Is the Bargmann phase still mav/ħ for 1 keV electrons?

To contract the Poincaré algebra to the Galilei algebra, one writes H = mc² + h and lets c → ∞, and the mass becomes a central charge. What is being assumed, what is the first correction, and how large is it in a 1 keV electron biprism interferometer?

Answer

The assumption is that h, the momentum, the angular momentum and the boost velocity stay fixed as c → ∞, so that H/c² can be replaced by m.

Where it enters

Take a free particle with H² = m²c⁴ + c²P², boost generators K and angular momentum J:

[Kᵢ,Kⱼ] = −iħεᵢⱼₖJₖ/c², [Kᵢ,Pⱼ] = iħδᵢⱼH/c², [Kᵢ,H] = iħPᵢ.

Under the assumption, the first commutator vanishes and the second becomes iħmδᵢⱼ. The number m commutes with every generator, whereas H/c² does not: [Kᵢ,H/c²] = iħPᵢ/c².

Define an active translation D = exp(−iaPₓ/ħ) and boost B = exp(iuKₓ/ħ), with velocity v = c tanh(u/c). In the limit, u = v and Kₓ = mx − tPₓ, so B acts as

ψ(x,t) → exp[i(mvx − mv²t/2)/ħ] ψ(x − vt,t).

The loop L = B†D†BD then multiplies every state by exp(iΦ₀), with Φ₀ = mav/ħ.

Dropping it

Keep c finite and set P(u) = B†PₓB, H(u) = B†HB. The commutators give dP/du = H(u)/c² and dH/du = P(u), hence

P(u) = Γ(Pₓ + vH/c²), H(u) = Γ(H + vPₓ), Γ = 1/√(1 − v²/c²).

Since B†D†B = exp[iaP(u)/ħ] and P(u) commutes with Pₓ,

L = exp[ia(P(u) − Pₓ)/ħ].

A state of momentum p and energy E therefore acquires the phase

Φ = (a/ħ)[ΓvE/c² + (Γ − 1)pₓ]. (1)

Expanding for p ≪ mc and |v| ≪ c,

Φ = Φ₀[1 + (p²/2m + vpₓ/2 + mv²/2)/(mc²) + O(c⁻⁴)].

The first correction depends on momentum, so the loop now changes relative phases within a superposition.

In the biprism

Model the field-free region behind the biprism by two plane waves, omitting spin, with equal kinetic energy W and transverse velocities ±v. Each is obtained by boosting a wave with pₓ = 0 and energy E, where ΓE = mc² + W. Their transverse momenta are ±q, with q = ΓvE/c², and (1) becomes

Φ = qa/ħ = Φ₀(1 + W/mc²).

Across a distance a on the screen, their relative phase changes by 2Φ, and the fringe spacing is πħ/q.

For W = 1 keV and mc² = 511 keV, the fractional correction is W/mc² = 0.00196. With assumed model values v = 2000 m/s and a = 10 μm, the spacing shrinks from 181.85 nm to 181.49 nm. The Galilean phase difference 2Φ₀ = 345.5 rad grows by 0.676 rad, or 0.108 of a fringe.

That comparison holds v fixed. If you instead fix W and the angle θ of each wave to the axis, then

q = √[2mW(1 + W/2mc²)] sin θ,

which exceeds the Galilean √(2mW) sin θ by the fraction W/4mc² = 4.89 × 10⁻⁴ to first order. The two comparisons agree once the velocity is accounted for: at fixed W and θ, v falls below its Galilean value by the fraction 3W/4mc² to the same order.

Holding v fixed is compared with holding θ fixed in the figure, which shows the fraction by which q, and with it the phase qa/ħ, exceeds its Galilean value as a function of the electron's kinetic energy W. At 1 keV the excess is 0.00196 at fixed v and 4.89 × 10⁻⁴ at fixed θ, a factor of 4 smaller. The fixed-v result W/mc² is exact, whereas the fixed-θ curve falls visibly below its first-order form W/4mc² once W becomes comparable to mc² = 511 keV.

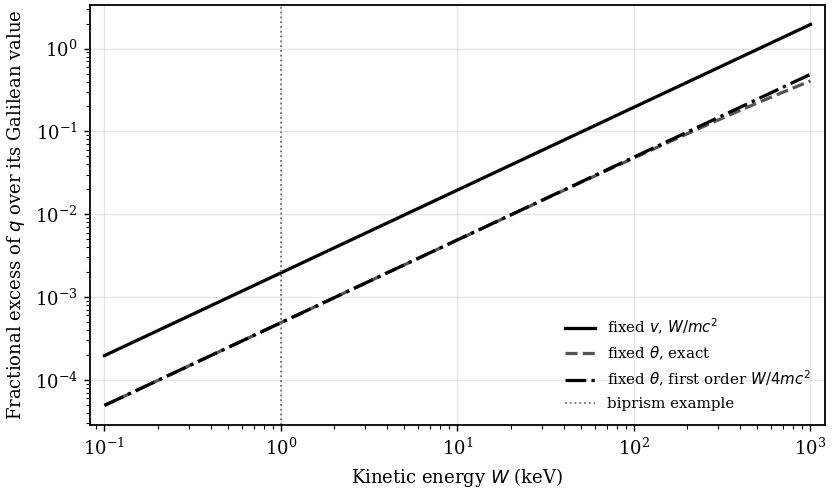

